# Temperature and oxide ripple under a patterned absorbed flux

A pattern on a silicon wafer makes the absorbed heating flux vary from place to place. Conduction along the wafer smooths the resulting temperature, and thermal emission limits it. This tutorial derives the temperature amplitude for a cosine flux pattern, then the oxide-thickness amplitude that follows from it.

## Premises and conventions

1. The wafer is a flat sheet of thickness $h$ and thermal conductivity $K$. Its width is $L$ along $x$, with $-L/2\le x\le L/2$, and nothing varies along $y$. No heat passes through the edges $x=\pm L/2$.
2. The temperature is steady throughout the growth. It is first taken as uniform through the thickness; a later section derives the conditions for this.
3. Each face emits $\varepsilon\sigma T^4$ per unit area. Here $T$ is absolute temperature, $\sigma$ is the Stefan–Boltzmann constant, and the emittance $\varepsilon$ is the same on both faces and independent of position and temperature. There is no other heat loss.
4. The absorbed flux, summed over both faces and counted per unit wafer area, is prescribed:

$$q(x)=q_0+q_1\cos kx,\qquad k=\frac{2\pi}{P}.$$

 Here $P$ is the pattern period, and $q_1>0$ is an amplitude, half the peak-to-valley difference. Each face absorbs $q_0/2$ on average. A whole number of periods fits the width, $L=mP$, with a flux maximum or minimum at each edge.

5. The oxide grows from bare silicon in the linear regime, where the interface reaction sets the rate:

$$\frac{dX}{dt}=C\,e^{-E/(k_BT)}.$$

 $X$ is the oxide thickness, $E$ the activation energy and $k_B$ the Boltzmann constant. The prefactor $C$ is the same everywhere and constant in time.

6. The ripple is small: terms of second and higher order in it are dropped.

## Step 1: energy balance of a narrow strip

Consider the strip between $x$ and $x+dx$, per unit length along $y$. Fourier's law gives the heat conducted towards $+x$ as $-Kh\,dT/dx$. The inflow at $x$ minus the outflow at $x+dx$ is therefore

$$\frac{d}{dx}\left(Kh\frac{dT}{dx}\right)dx.$$

The strip also absorbs $q\,dx$ and emits $2\varepsilon\sigma T^4dx$, the factor 2 counting the two faces. In the steady state these terms sum to zero:

$$\frac{d}{dx}\left(Kh\frac{dT}{dx}\right)+q(x)-2\varepsilon\sigma T^4=0.$$

## Step 2: mean temperature and linear equation

Write $T(x)=T_0+\theta(x)$, where $T_0$ is the uniform temperature without the ripple. Setting $q_1=0$ and $\theta=0$ gives

$$q_0=2\varepsilon\sigma T_0^4.$$

To first order in $\theta$, the emission is

$$2\varepsilon\sigma(T_0+\theta)^4=2\varepsilon\sigma T_0^4+H\theta,\qquad H=8\varepsilon\sigma T_0^3.$$

The coefficient $H$ is the extra emission from both faces per unit area and per kelvin.

If $K$ depends on temperature, its change is proportional to $\theta$. It multiplies $d\theta/dx$, so the product is of second order, and $K$ may be evaluated at $T_0$. Subtracting the mean balance leaves

$$Kh\frac{d^2\theta}{dx^2}-H\theta+q_1\cos kx=0.$$

## Step 3: temperature amplitude

Try $\theta=\theta_1\cos kx$. Two derivatives of the cosine give the factor $-k^2$, so

$$-(Khk^2+H)\theta_1+q_1=0,$$

and hence

$$\boxed{\theta_1=\frac{q_1}{Kh(2\pi/P)^2+8\varepsilon\sigma T_0^3}}$$

The edges must also be satisfied. The slope of the trial solution is $-k\theta_1\sin kx$. At $x=\pm L/2=\pm mP/2$ the argument of the sine is $\pm m\pi$, so the slope vanishes there, as insulated edges require.

No other solution exists. Any further part would solve the equation without a source and would have the form

$$a\cosh(x/\ell)+b\sinh(x/\ell),\qquad \ell=\sqrt{\frac{Kh}{H}}.$$

Zero slope at both edges requires

$$\pm a\sinh\frac{L}{2\ell}+b\cosh\frac{L}{2\ell}=0.$$

Adding the two conditions gives $b=0$; subtracting them gives $a=0$.

## Step 4: healing length and pattern size

The length $\ell$ is the thermal healing length: a source-free disturbance decays along the sheet as $e^{-|x|/\ell}$. Since $Kh=H\ell^2$, the amplitude becomes

$$\theta_1=\frac{q_1}{H}\,\frac{1}{1+(2\pi\ell/P)^2}.$$

Three cases follow.

- **Coarse pattern, $P\gg2\pi\ell$.** Emission balances the flux ripple locally, and $\theta_1\to q_1/H$. Because $H=4q_0/T_0$, this equals $(T_0/4)(q_1/q_0)$.
- **Crossover, $P=2\pi\ell$.** The amplitude is half its coarse-pattern value.
- **Fine pattern, $P\ll2\pi\ell$.** Conduction dominates the denominator, and

$$\theta_1\to\frac{q_1P^2}{4\pi^2Kh}.$$

In the fine-pattern limit, halving the period at fixed $q_1$ divides the temperature ripple by four.

## Step 5: when the thickness may be ignored

Now let the temperature vary through the thickness, with $z$ measured from the midplane. Let the whole flux ripple enter the upper face, $z=h/2$, where the oxide is grown. The mean temperature remains uniform because both faces absorb the same mean flux.

Write $\theta(x,z)=f(z)\cos kx$. Steady conduction without internal sources obeys Laplace's equation, so $f''=k^2f$ and

$$f(z)=A\cosh kz+B\sinh kz.$$

Each face has the linearised emission coefficient $H/2$. The face conditions are

$$Kf'(h/2)+\frac H2f(h/2)=q_1,\qquad Kf'(-h/2)-\frac H2f(-h/2)=0.$$

Subtracting the second condition from the first isolates $A$, while adding them isolates $B$:

$$A\left(2Kk\sinh\frac{kh}{2}+H\cosh\frac{kh}{2}\right)=q_1,$$

$$B\left(2Kk\cosh\frac{kh}{2}+H\sinh\frac{kh}{2}\right)=q_1.$$

The average of the two face amplitudes is $M=A\cosh(kh/2)$. Half their difference is $D=B\sinh(kh/2)$. Thus

$$M=\frac{q_1}{2Kk\tanh(kh/2)+H},\qquad D=\frac{q_1}{2Kk\coth(kh/2)+H}.$$

The upper-face amplitude is $M+D$. For $kh\ll1$, $\tanh(kh/2)\to kh/2$, so $M$ becomes the boxed $\theta_1$. In the same limit the denominator of $D$ becomes $\frac{4}{h}K+H$, and

$$\frac DM\to\frac{Khk^2+H}{\frac{4}{h}K+H}=\frac{(kh/2)^2+(h/2\ell)^2}{1+(h/2\ell)^2}.$$

The ratio is small when both $kh/2=\pi h/P$ and $h/(2\ell)$ are small. The $P^2$ law therefore holds in the window

$$\pi h\ll P\ll2\pi\ell.$$

## Step 6: oxide amplitude

At fixed growth time $t$, premise 5 integrates to $X=Ct\,e^{-E/(k_BT)}$. Taking the logarithm and differentiating gives

$$\frac{d\ln X}{dT}=\frac{E}{k_BT^2}.$$

With $X_0$ the thickness grown at $T_0$, the first-order ripple is $\delta X/X_0=r\cos kx$, where

$$\boxed{r=\frac{E}{k_BT_0^2}\,\frac{q_1}{Kh(2\pi/P)^2+8\varepsilon\sigma T_0^3}}$$

This is a relative amplitude; the amplitude in units of length is $rX_0$. Small ripple here means both $\theta_1\ll T_0$ and $E\theta_1/(k_BT_0^2)\ll1$. Inserting $q_1/H=(T_0/4)(q_1/q_0)$ gives the equivalent form

$$r=\frac{E}{4k_BT_0}\,\frac{q_1}{q_0}\,\frac{1}{1+(2\pi\ell/P)^2}.$$

The oxide ripple has the same dependence on period as the temperature ripple, because the Arrhenius factor does not contain $P$.

## Numerical illustration: a wafer at 1100 °C

A silicon wafer 300 mm across is represented by a strip of that width with insulated edges. The flux pattern has a period of 100 mm and lies above its mean on half of the strip. The conditions are $T_0$ = 1373.15 K, $h$ = 0.775 mm and a mean oxide thickness $X_0$ = 3 nm.

The model parameters are assumed: $K$ = 25 W/(m K) at the process temperature, $\varepsilon$ = 0.7, $E$ = 2 eV and $q_1/q_0$ = 0.01. The linear growth regime is also assumed. The results belong to this model.

The mean balance gives $q_0$ = 282 kW/m², so $q_1$ = 2.82 kW/m². The emission coefficient is $H$ = 822 W/(m² K). The healing length is $\ell$ = 4.85 mm, which puts the crossover period at $2\pi\ell$ = 30.5 mm.

The table also applies the same flux amplitude at a period of 10 mm, which lies below the crossover.

| Quantity | Period 100 mm | Period 10 mm |
|---|---:|---:|
| $2\pi\ell/P$ | 0.305 | 3.05 |
| Temperature amplitude $\theta_1$ (K) | 3.14 | 0.333 |
| Half-difference between faces $D$ (K) | 0.0217 | 0.0213 |
| Relative oxide amplitude $r$ (%) | 3.87 | 0.410 |
| Oxide amplitude $rX_0$ (nm) | 0.116 | 0.0123 |

At the 100 mm period, conduction leaves a fraction 0.915 of the coarse-pattern amplitude. The peak-to-valley oxide difference is 0.232 nm. With the same $\theta_1$, the full Arrhenius expression gives a thickness excess of 3.93 % at the crest and a deficit of 3.80 % at the trough, on either side of the linear value 3.87 %.

Reducing the period tenfold divides the ripple by 9.43, less than the factor of 100 that the $P^2$ law would give, because the longer period lies above the crossover.

The full temperature amplitude $\theta_1$ is compared with its fine-pattern and coarse-pattern limits as the period varies, at fixed $q_1$ = 2.82 kW/m², $T_0$ = 1373.15 K, $h$ = 0.775 mm, $K$ = 25 W/(m K) and $\varepsilon$ = 0.7. It follows the $P^2$ law at short periods and levels off towards $q_1/H$ at long ones. The two limits cross at $P=2\pi\ell$ = 30.5 mm, where the full amplitude is half of either.

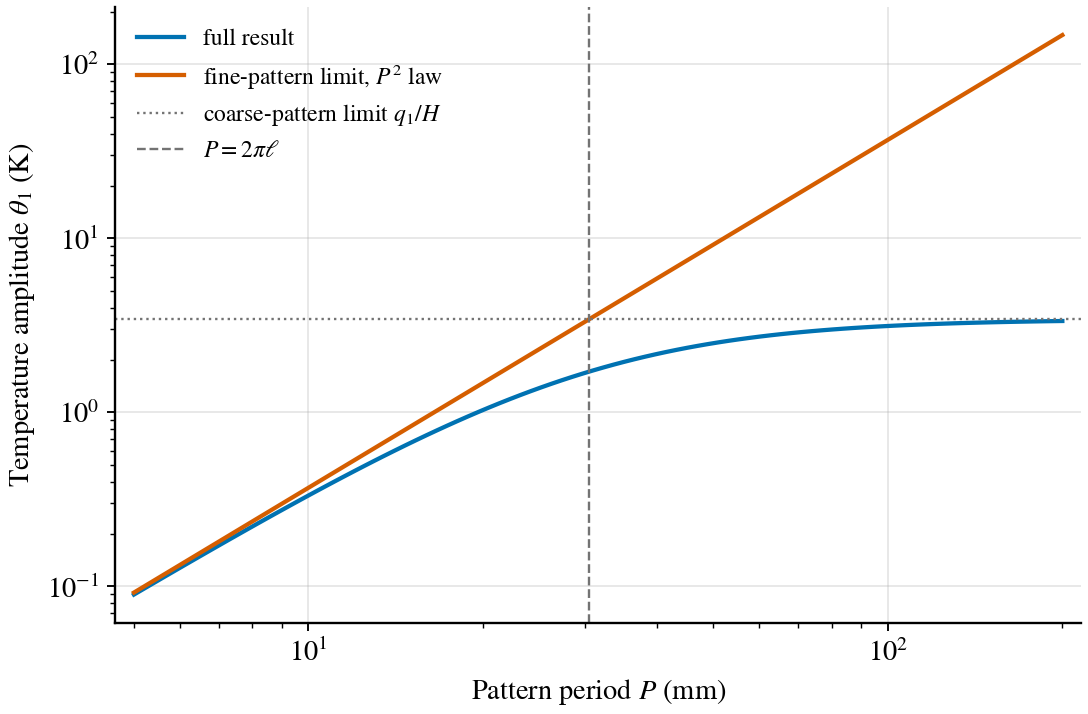

